# Pairing time constant for a mobile metal ion and fixed acceptors

Interstitial iron in a boron-doped semiconductor can form iron–boron pairs. In the model treated here, illumination has split such pairs, the light is switched off at $t=0$, and the free ions diffuse until acceptors capture them again. The derivation gives the time constant of this re-pairing,

$$
\tau=\frac{\varepsilon kT}{q^2 D N_A},
$$

and identifies the small quantities on which this form rests.

## 1. Conventions and premises

SI equations are used. The elementary charge $q$ is positive, $k$ is the Boltzmann constant, $T$ the absolute temperature, and $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity of the semiconductor. All concentrations are numbers per volume. The symbols are:

- $D$: diffusion coefficient of the free metal ion
- $N_A$: concentration of all acceptors, paired and unpaired
- $M(t)$: concentration of free metal ions, with $M(0)=M_0$
- $P(t)$: concentration of pairs
- $M_T=M+P$: total metal concentration, constant in time
- $a$: capture radius, the distance at which an ion and an acceptor become a pair

The premises are:

1. A free metal ion has charge $+q$. An unpaired acceptor has charge $-q$ and does not move.
2. The ion moves by continuum diffusion and drift, and its mobility obeys the Einstein relation.
3. Around an unpaired acceptor, the ion feels the unscreened Coulomb attraction in a medium of permittivity $\varepsilon$, down to the distance $a$.
4. An ion that reaches $r=a$ is captured at once. This makes the capture diffusion-limited.
5. A pair is neutral, captures no second ion and does not dissociate in the dark.
6. At $t=0$ the free ions are spread uniformly, without correlation to the acceptor positions.
7. The acceptors are dilute, so that each one is fed by a quasi-steady flow from surroundings of concentration $M(t)$. Section 5 gives the condition for this.
8. The metal is dilute compared with the acceptors: $M_T\ll N_A$.

## 2. Flow of ions towards one acceptor

Place an unpaired acceptor at the origin. The potential energy of an ion at distance $r$ is

$$
U(r)=-\frac{q^2}{4\pi\varepsilon r}.
$$

Define the Coulomb radius $R_C$ as the distance at which the magnitude of this energy equals $kT$:

$$
R_C=\frac{q^2}{4\pi\varepsilon kT},
\qquad\text{so that}\qquad
U(r)=-kT\,\frac{R_C}{r}.
$$

The radial force is

$$
-\frac{dU}{dr}=-kT\,\frac{R_C}{r^2},
$$

where the minus sign means that it points inward. By the Einstein relation, the drift velocity is $D/kT$ times the force, which gives $-DR_C/r^2$.

Let $c(r)$ be the concentration of free ions around the acceptor. The outward flux density is the sum of diffusion and drift:

$$
J=-D\frac{dc}{dr}-D\frac{R_C}{r^2}\,c .
$$

The number of ions that cross a sphere of radius $r$ inward per unit time is $F=-4\pi r^2J$, hence

$$
F=4\pi D\left(r^2\frac{dc}{dr}+R_C\,c\right).
$$

In a steady flow no ions accumulate between two spheres, so $F$ has the same value at every $r$.

## 3. Solving for the capture coefficient

The two terms of $F$ combine into one derivative. The product rule gives

$$
\frac{d}{dr}\left(c\,e^{-R_C/r}\right)
=e^{-R_C/r}\left(\frac{dc}{dr}+\frac{R_C}{r^2}\,c\right).
$$

The bracket equals $F/(4\pi Dr^2)$. Therefore

$$
\frac{d}{dr}\left(c\,e^{-R_C/r}\right)=\frac{F}{4\pi D}\,\frac{e^{-R_C/r}}{r^2}.
$$

Two boundary conditions apply. Immediate capture means $c(a)=0$. Far from the acceptor the concentration is that of the surroundings, $c(\infty)=M$. Integration from $a$ to infinity gives

$$
M=\frac{F}{4\pi D}\int_a^\infty\frac{e^{-R_C/r}}{r^2}\,dr .
$$

Substitute $s=R_C/r$, for which $ds=-R_C\,dr/r^2$. The limits become $R_C/a$ and $0$, and the minus sign reverses their order:

$$
\int_a^\infty\frac{e^{-R_C/r}}{r^2}\,dr
=\frac{1}{R_C}\int_0^{R_C/a}e^{-s}\,ds
=\frac{1-e^{-R_C/a}}{R_C}.
$$

The flow is proportional to $M$. Write it as $F=\kappa M$, where $\kappa$ is the capture coefficient, with the dimension of volume per time:

$$
\kappa=\frac{4\pi DR_C}{1-e^{-R_C/a}} .
$$

Two limits show what this expression contains.

**Weak attraction, $R_C\ll a$.** The denominator tends to $R_C/a$, and $\kappa\to4\pi Da$. This is the diffusion-limited coefficient of a neutral absorbing sphere of radius $a$.

**Strong attraction, $R_C\gg a$.** The exponential vanishes, and

$$
\kappa\to4\pi DR_C=\frac{q^2D}{\varepsilon kT}.
$$

The capture radius has dropped out. The Coulomb radius has taken its place as an effective radius: the acceptor captures as many ions as a neutral absorbing sphere of radius $R_C$ would.

This equivalence does not place the act of capture at $r=R_C$. Setting $a=R_C$ while keeping the attraction outside would give $4\pi DR_C/(1-e^{-1})$, which is larger than $4\pi DR_C$ by the factor 1.58. The attraction is counted once, either through the drift term with a small $a$ or through the effective radius without a drift term.

The capture coefficient $\kappa$, divided by $4\pi DR_C$, is plotted against $a/R_C$, a form in which no separate values of $D$ and $R_C$ are needed. The full result joins the constant strong-attraction value at small $a/R_C$ and the line of the neutral absorbing sphere at large $a/R_C$. In between it lies above both limits, most visibly around $a=R_C$.

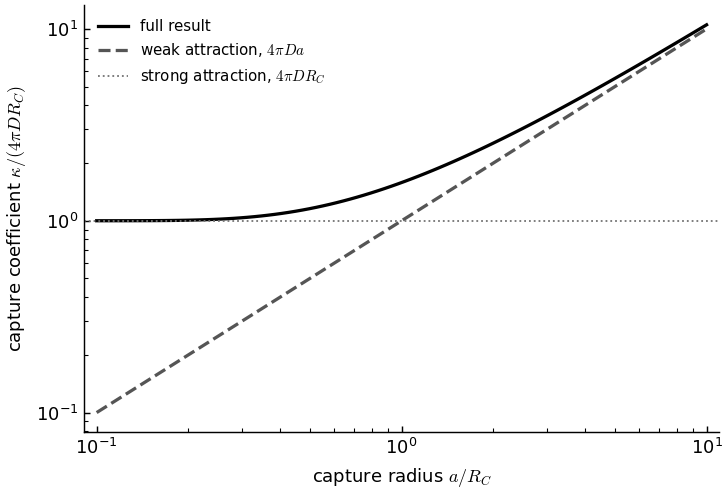

## 4. Why the capture radius drops out

The concentration profile explains the strong-attraction limit. Integrate the equation for $c\,e^{-R_C/r}$ from $a$ to $r$:

$$
c\,e^{-R_C/r}=\frac{F}{4\pi DR_C}\left(e^{-R_C/r}-e^{-R_C/a}\right).
$$

Insert $F=\kappa M$ and multiply by $e^{R_C/r}$:

$$
\frac{c(r)}{M}=\frac{1-e^{R_C/r-R_C/a}}{1-e^{-R_C/a}} .
$$

The relative depletion follows by subtraction from 1:

$$
1-\frac{c(r)}{M}=\frac{e^{R_C/r}-1}{e^{R_C/a}-1}.
$$

At $r=R_C$ the numerator is $e-1$, while the denominator grows exponentially with $R_C/a$. For $R_C\gg a$ the concentration at the Coulomb radius is therefore equal to $M$ up to an exponentially small term. Hardly any gradient is left there, and drift carries the flow.

Gauss's law then gives the same coefficient in one step. Take a closed surface $S$ around the acceptor on which $c=M$ and the gradient vanishes. The flux density on $S$ is the drift term $(D/kT)\,q\mathbf E\,M$. The enclosed charge is $-q$, so the outward flux of $\mathbf E$ through $S$ is $-q/\varepsilon$. The inward flow of ions is

$$
F=-\frac{DqM}{kT}\oint_S\mathbf E\cdot d\mathbf S=\frac{q^2D}{\varepsilon kT}\,M .
$$

This agrees with the strong-attraction limit. The shape of $S$ does not enter. Under the stated conditions on $c$, fields from charges outside $S$ do not enter either, because their net flux through $S$ is zero.

## 5. Condition for a quasi-steady flow

The surrounding concentration $M(t)$ falls as ions pair, so the flow is not strictly steady. The storage of ions near an acceptor shows how slowly $M$ must change.

Conservation between the spheres of radius $a$ and $R_C$ reads

$$
F(R_C)-F(a)=\frac{d}{dt}\int_a^{R_C}c\,4\pi r^2\,dr .
$$

Use the profile of section 4 with the slowly varying factor $M(t)$. The depletion found there is not negative, so $c\le M$, and the integral is at most $\tfrac{4\pi}{3}R_C^3M$. If $M$ decays at the relative rate $1/\tau=\kappa N_A$, which section 6 derives, the right-hand side has a magnitude of at most

$$
\frac{4\pi}{3}R_C^3\,M\,\kappa N_A .
$$

Divide by the captured flow $F(a)=\kappa M$:

$$
\frac{|F(R_C)-F(a)|}{F(a)}\le\frac{4\pi}{3}R_C^3N_A .
$$

The right-hand side is the number of acceptors in a volume the size of one Coulomb sphere. The quasi-steady treatment is consistent when

$$
\frac{4\pi}{3}R_C^3N_A\ll1 .
$$

The same condition means that the Coulomb spheres fill a small part of the crystal. For $R_C\gg a$ the depletion is confined to these spheres up to exponentially small terms, so the average concentration of free ions can be identified with the surrounding concentration $M$.

## 6. From one acceptor to the pairing law

Each unpaired acceptor captures $\kappa M$ ions per unit time. A unit volume contains $N_A-P$ unpaired acceptors. Without dissociation there is no return term, and

$$
\frac{dM}{dt}=-\kappa M\,(N_A-P).
$$

Since $P=M_T-M$, the equation contains one unknown:

$$
\frac{dM}{dt}=-\kappa M\,(\Delta+M),\qquad \Delta=N_A-M_T>0 .
$$

Separate the variables and use partial fractions:

$$
\frac{1}{\Delta}\left(\frac1M-\frac1{\Delta+M}\right)dM=-\kappa\,dt .
$$

Integration from $0$ to $t$ gives

$$
\frac{M}{\Delta+M}=\frac{M_0}{\Delta+M_0}\,e^{-\kappa\Delta t},
$$

and solving for $M$ yields

$$
M(t)=\frac{\Delta\,M_0\,e^{-\kappa\Delta t}}{\Delta+M_0\left(1-e^{-\kappa\Delta t}\right)} .
$$

This decay is not a pure exponential, because each capture removes an acceptor. The departure is bounded. The number of pairs satisfies $0\le P\le M_T$, so the relative decay rate lies in the interval

$$
\kappa(N_A-M_T)\le-\frac{1}{M}\frac{dM}{dt}\le\kappa N_A .
$$

The relative width of this interval is $M_T/N_A$. For $M_T\ll N_A$ both ends coincide, and

$$
M(t)=M_0\,e^{-t/\tau},\qquad \tau=\frac{1}{\kappa N_A}.
$$

Insert the strong-attraction value of $\kappa$:

$$
\boxed{\;\tau=\frac{1}{4\pi DR_CN_A}=\frac{\varepsilon kT}{q^2DN_A}\;}
$$

The result holds for the premises of section 1 together with three small quantities: $e^{-R_C/a}\ll1$, $\tfrac{4\pi}{3}R_C^3N_A\ll1$ and $M_T/N_A\ll1$.

The units confirm the form. The product $\varepsilon kT$ has the unit F J/m, and $q^2DN_A$ has the unit C²/(m s). Because 1 F equals 1 C²/J, the quotient is a time in seconds.

## 7. Consequences for evaluating data

**Initial state.** The time constant does not contain $M_0$. Illumination that splits a part of the pairs leads to the same $\tau$ as illumination that splits all of them, within the premises.

**Mean free time.** For the exponential law, the mean time that an ion remains free is

$$
\int_0^\infty t\,\frac{e^{-t/\tau}}{\tau}\,dt=\tau .
$$

**Doping.** At fixed $T$, $D$ and $\varepsilon$, doubling $N_A$ halves $\tau$.

**Diffusion coefficient.** A plot of $\ln M$ against $t$ has the slope $-1/\tau$. With known doping and permittivity, the time constant gives

$$
D=\frac{\varepsilon kT}{q^2N_A\tau}.
$$

**Activation energy.** Suppose that $D=D_0e^{-E/kT}$ with constant $D_0$ and $E$, and that $\varepsilon$ and $N_A$ do not change with temperature. Then

$$
\ln\tau=\ln T+\frac{E}{kT}+\text{constant}.
$$

Differentiation with respect to $1/(kT)$ gives the local slope $E-kT$. A plot of $\ln(\tau/T)$ removes the prefactor $T$ and has the slope $E$.

**Diffusion length.** Multiplying the result by $D$ gives

$$
\sqrt{D\tau}=\sqrt{\frac{\varepsilon kT}{q^2N_A}} .
$$

The length over which ions diffuse during one time constant does not depend on $D$. A slower ion needs more time for the same distance.

## 8. Numerical illustration: iron re-pairing with boron after illumination

The model is a p-type semiconductor at 300 K with 10¹⁵ boron acceptors per cm³. Interstitial iron is the mobile ion of charge $+q$. Four parameters are assumed:

- relative permittivity $\varepsilon_r=$ 12
- diffusion coefficient $D=$ 5 × 10⁻¹⁵ cm²/s
- capture radius $a=$ 0.3 nm
- total iron concentration $M_T=$ 10¹² cm⁻³

**Step 1: Coulomb radius.** The definition gives $R_C=$ 4.64 nm, and hence $R_C/a=$ 15.5.

**Step 2: small quantities.** The three conditions of the derivation take these values:

| Quantity | Value | Meaning |
|---|---|---|
| $e^{-R_C/a}$ | 1.9 × 10⁻⁷ | influence of the capture radius |
| $\tfrac{4\pi}{3}R_C^3N_A$ | 4.2 × 10⁻⁴ | bound on the storage term |
| $M_T/N_A$ | 0.0010 | bound on the loss of unpaired acceptors |

All three are below 0.01, so the model meets the conditions for the boxed result.

**Step 3: capture coefficient.** From $\kappa=q^2D/(\varepsilon kT)$ one obtains $\kappa=$ 2.92 × 10⁻²⁰ cm³/s.

**Step 4: time constant.** Multiplication by $N_A$ and inversion give

$\tau=$ 3.43 × 10⁴ s, which is 9.52 hours.

**Step 5: waiting time.** The free fraction $M/M_0$ has fallen to 0.01 when $t=-\tau\ln(M/M_0)$, which is 43.9 hours after the light is switched off. During one time constant the diffusion length $\sqrt{D\tau}$ is 131 nm.

These times belong to the model with its assumed parameters. For another diffusion coefficient, with the other inputs unchanged, they scale as $1/D$.